Lamb shift of nS levels from hard and ultrasoft photons

Premises and conventions

An electron of mass m moves in the field of a static, spinless point nucleus of charge number Z, with Zα ≪ 1. Natural units ħ = c = 1 are used, with α = e²/4π and metric (+,−,−,−). The sought shift ΔE(nS) is the radiative correction of order mα(Zα)^4 to the Dirac-Coulomb level. Dimensional regularisation is used with D = 4 − 2ε spacetime and d = 3 − 2ε space dimensions. In the modified minimal subtraction scheme e² is accompanied by (μ² e^γ/4π)^ε, with γ Euler's constant, and poles 1/(2ε) are removed.

The bound electron has momentum p ~ mZα and energy E ~ m(Zα)². Photon momenta therefore fall into three regions.

• Hard, k ~ m: these photons are absorbed in the coefficients of local operators.
• Soft, k ~ mZα: the electron energies are expanded against k. The factors exp(ik·r) of emission and absorption turn H into H − p·k/m + k²/2m, a polynomial in k. Every term is then a scaleless integral, which vanishes.
• Ultrasoft, k ~ m(Zα)²: here k r ~ Zα, so the vector potential is taken at r = 0.

The leading Hamiltonian of potential NRQED is H = p²/2m + V, where V has the Fourier transform −4πZα/𝐪². Hence ∇²V = 4πZα δ(r) in d dimensions as well.

Step 1. The hard coefficient c_D

Let q = p' − p. The on-shell vertex is

Γ^ν = F1(q²) γ^ν + F2(q²) iσ^{νρ}q_ρ/2m.

For elastic scattering from a static potential, q² = −𝐪². With spinors normalised to u†u = 1, expansion to second order in momenta gives

ūγ⁰u = 1 − 𝐪²/8m² + X,
ū iσ^{0ρ}q_ρ u/2m = −𝐪²/4m² + 2X,
X = iσ·(p'×p)/4m².

The term X becomes a spin-orbit potential and vanishes in S states. The Ward identity fixes F1(0) = 1, so F1 = 1 − 𝐪²F1'(0) to this order. The spin-independent 𝐪² terms combine to −c_D 𝐪²/8m², with

c_D = 1 + 2F2(0) + 8m²F1'(0).

Multiplication by the transform of V gives the local potential

V_D = c_D ∇²V/8m².

Loops of the effective theory at this on-shell point are scaleless, so c_D is read directly from the full one-loop vertex. On-shell form factors are gauge independent, which permits Feynman gauge here and Coulomb gauge in Step 3.

With photon momentum k, the Dirac equation reduces the loop numerator to

N^ν = 4p·p' γ^ν − 2γ^ν k̸ p̸' − 2p̸ k̸ γ^ν − (D−2) k̸ γ^ν k̸.

Feynman parameters x, y for the two electron lines, with w = x + y, give k = ℓ + xp + yp' and the denominator (ℓ² − Δ)³, where Δ = w²m² − xy q². The ℓ² part of N^ν is (D−2)²ℓ²γ^ν/D. In the rest, symmetry under x ↔ y and the Gordon identity (p+p')^ν = 2mγ^ν − iσ^{νρ}q_ρ yield

N^ν → {m²[4 − 4w − 2(1−ε)w²] − q²[2(1−w) + 2(1−ε)xy]} γ^ν − 2mw[1 − (1−ε)w] iσ^{νρ}q_ρ.

The loop integral leads to

F1(q²) = const + e²/(4π)^{D/2} ∫dx dy { 2(1−ε)² Γ(ε) Δ^{−ε} + Γ(1+ε) Δ^{−1−ε} ( q²[2(1−w) + 2(1−ε)xy] − m²[4 − 4w − 2(1−ε)w²] ) },

where the constant includes the tree term and the field renormalisation. The σ term gives, at ε = 0,

F2(0) = (α/4π) ∫₀¹ 4(1−w) dw = α/2π.

For the slope put x = ws and y = w(1−s). Then dx dy = w dw ds and Δ = w²[m² − s(1−s)q²]. Differentiate at q² = 0, use ∫₀¹ s(1−s) ds = 1/6, and continue the w integral from ε < 0:

F1'(0) = (α/4πm²) e^{γε} Γ(1+ε) (μ/m)^{2ε} S(ε),

S(ε) = (1−ε)/6 + 1/6 − 1/ε − 2/(1−2ε) + [(1+ε)/6][2/ε + 4/(1−2ε) + 1]
     = −2/(3ε) − 1/2 + O(ε).

Since e^{γε}Γ(1+ε) = 1 + O(ε²),

F1'(0) = (α/3πm²)[−1/(2ε) + ln(m/μ) − 3/8].

The constant contributes −α/π to c_D and is cancelled by 2F2(0) = α/π. Thus

c_D − 1 = (8α/3π)[−1/(2ε) + ln(m/μ)].

The pole is infrared: it comes from w → 0. After minimal subtraction, c_D(μ) = 1 + (8α/3π) ln(m/μ). The 1 belongs to the Dirac energy.

A hard photon loop with two Coulomb exchanges gives a contact potential of order α(Zα)²δ(r)/m². With |ψ(0)|² ~ (mZα)³ its energy is of order mα(Zα)^5, beyond the order sought.

Step 2. Vacuum polarisation

The one-loop vacuum polarisation function, renormalised on shell, is taken as a further premise:

Π(q²) = −(2α/π) ∫₀¹ dt t(1−t) ln{m²/[m² − t(1−t)q²]}.

For |q²| ≪ m² the logarithm is t(1−t)q²/m². Since ∫₀¹ t²(1−t)² dt = 1/30, Π = −αq²/(15πm²) = α𝐪²/(15πm²). The static interaction is multiplied by 1/(1−Π) ≈ 1 + Π, so

V_vp = −(4Zα²/15m²) δ(r).

Step 3. The ultrasoft self-energy

Let v = p/m, let j label eigenstates of H, and let ω_j = E_j − E_n. In Coulomb gauge the coupling e v·A(0), taken twice, gives

δE_us = −e² Σ_j ∫ d^dk/[(2π)^d 2k] (1 − 1/d) |<n|v|j>|²/(k + ω_j).

The factor 1 − 1/d is the angular average of the transverse projector. The term in A² is scaleless. For ω_j > 0, continuation in d gives

∫₀^∞ dk k^{d−2}/(k + ω_j) = −π ω_j^{1−2ε}/sin(2πε).

For ω_j < 0 the principal value replaces ω_j^{1−2ε} by ω_j|ω_j|^{−2ε} and adds a factor cos(2πε) = 1 + O(ε²), which leaves the pole and finite part unchanged. States with ω_j = 0 contribute nothing. Including the angular volume 2π^{d/2}/Γ(d/2),

δE_us = α Σ_j |<n|v|j>|² ω_j U_j,

U_j = 4π(1−1/d) π^{d/2}/[Γ(d/2)(2π)^d] × [π/sin(2πε)] × [μ²e^γ/(4πω_j²)]^ε.

At ε = 0 the prefactor of π/sin(2πε) is 2/(3π). The terms of first order in ε follow from the logarithmic derivative of the remaining factors, with ψ(3/2) = 2 − γ − 2 ln 2. Their sum is 2 ln(μ/|ω_j|) − 2 ln 2 + 5/3. Multiplication by 1/(2ε) yields

δE_us = (2α/3π) Σ_j |<n|v|j>|² ω_j [1/(2ε) + ln(μ/2|ω_j|) + 5/6].

Step 4. Cancellation of the pole and of μ

Completeness gives

Σ_j |<n|v|j>|² ω_j = <n|v·(H − E_n)v|n> = ½ <n|[v_i,[H,v_i]]|n> = <n|∇²V|n>/2m².

The ultrasoft pole is therefore (α/3πm²)<∇²V>/(2ε). The hard pole from V_D is −(α/3πm²)<∇²V>/(2ε). They cancel in d dimensions, before the limit d → 3, so no finite remainder arises from the wave functions.

In three dimensions |ψ(0)|² = (mZα)³/(πn³) for nS. Define

K_n = (4Zα²/3m²)|ψ(0)|² = (4α/3π) m(Zα)^4/n³.

Define also the Bethe logarithm, with energies in units of m(Zα)²/2:

ln k0(n) = Σ_j |<n|v|j>|² ω_j ln[2|ω_j|/(m(Zα)²)] / Σ_j |<n|v|j>|² ω_j.

The renormalised parts are

hard vertex:           K_n ln(m/μ)
vacuum polarisation:   −K_n/5
ultrasoft:             K_n {ln[μ/(m(Zα)²)] − ln k0(n) + 5/6}

Their sum does not depend on μ:

ΔE(nS) = (4α/3π) [m(Zα)^4/n³] [ln(Zα)^−2 − ln k0(n) + 5/6 − 1/5].

Step 5. The Bethe logarithm of 2S

Let ρ = mZα r. Dipole selection leaves P states alone, and [H,r] = −iv gives |<n|v|j>|² = ω_j²|<n|r|j>|². The bound radial functions are

R_20 = (1/√2)(1 − ρ/2) e^{−ρ/2},
R_N1 = A ρ e^{−ρ/N} 1F1(2−N; 4; 2ρ/N),   A² = 4(N²−1)/(9N^5).

With b = 2/N, the needed integrals are derivatives of

L(s) = ∫₀^∞ ρ³ e^{−sρ} 1F1(2−N; 4; bρ) dρ = 6 s^{−2−N}(s − b)^{N−2}

at s = 1/2 + 1/N. There L' = 0 and L'' = −16N²L/(N²−4). Hence

∫₀^∞ ρ³ R_20 R_N1 dρ = (A/√2)(−L' − L''/2) = (A/√2) 8N²L/(N²−4).

Let X_N = 1/4 − 1/N² be the excitation energy in units of m(Zα)²/2. The weight |v|²ω summed over magnetic substates is m(Zα)^4 g_N/8, where g_N is X_N³ times the squared radial integral:

g_N = 2^11 N(N²−1)/(N²−4)³ × [(N−2)/(N+2)]^{2N},   N ≥ 3.

For continuum states of momentum κmZα, 1/N is replaced by iκ. Normalisation to δ(κ−κ') replaces A² by (4/9)κ(1+κ²)/(1 − e^{−2π/κ}). The weight per unit κ and its excitation energy are

g(κ) = 2^11 κ(1+κ²) e^{−4 arctan(2κ)/κ} / [(1+4κ²)³ (1 − e^{−2π/κ})],   X(κ) = 1/4 + κ².

The sum rule of Step 4 for n = 2 equals m(Zα)^4/4, which requires Σ g_N + ∫₀^∞ g dκ = 2. Therefore

ln k0(2) = ½ [ Σ_N g_N ln X_N + ∫₀^∞ g(κ) ln X(κ) dκ ].

Numerical illustration: the 2S level of Li2+

Take Z = 3 and n = 2 in the static point-nucleus model, and restore mc² for m. The discrete sum is taken up to N = 300; with this cut the sum rule is fulfilled to within one part in 10^5. The ingredients are

ln k0(2) = 2.8118
ln(Zα)^−2 = 7.6433
K_2 = 0.04544 meV

The hard-vertex and ultrasoft parts depend on the chosen scale, while the sum of all parts does not:

μ = m: hard vertex 0 meV, vacuum polarisation -0.0091 meV, ultrasoft 0.2574 meV.

μ = m(Zα)²: hard vertex 0.3473 meV, vacuum polarisation -0.0091 meV, ultrasoft -0.0899 meV.

Both choices give

ΔE(2S) = 0.2483 meV,

corresponding to a frequency ΔE/h of 60.0 GHz. The shift is upward.

The plot below shows the three parts and their sum as functions of μ/m for the 2S level at Z = 3, with the two scales chosen above marked. The hard-vertex part falls with ln μ exactly as fast as the ultrasoft part rises, while vacuum polarisation is constant, so the sum is a horizontal line at 0.2483 meV.

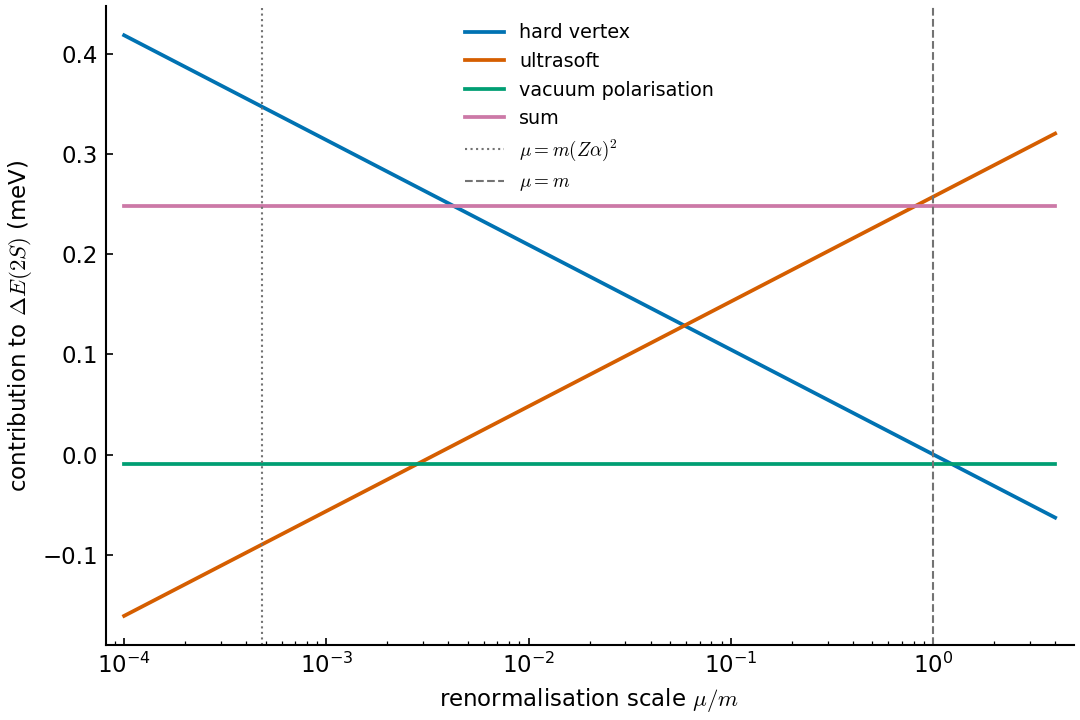

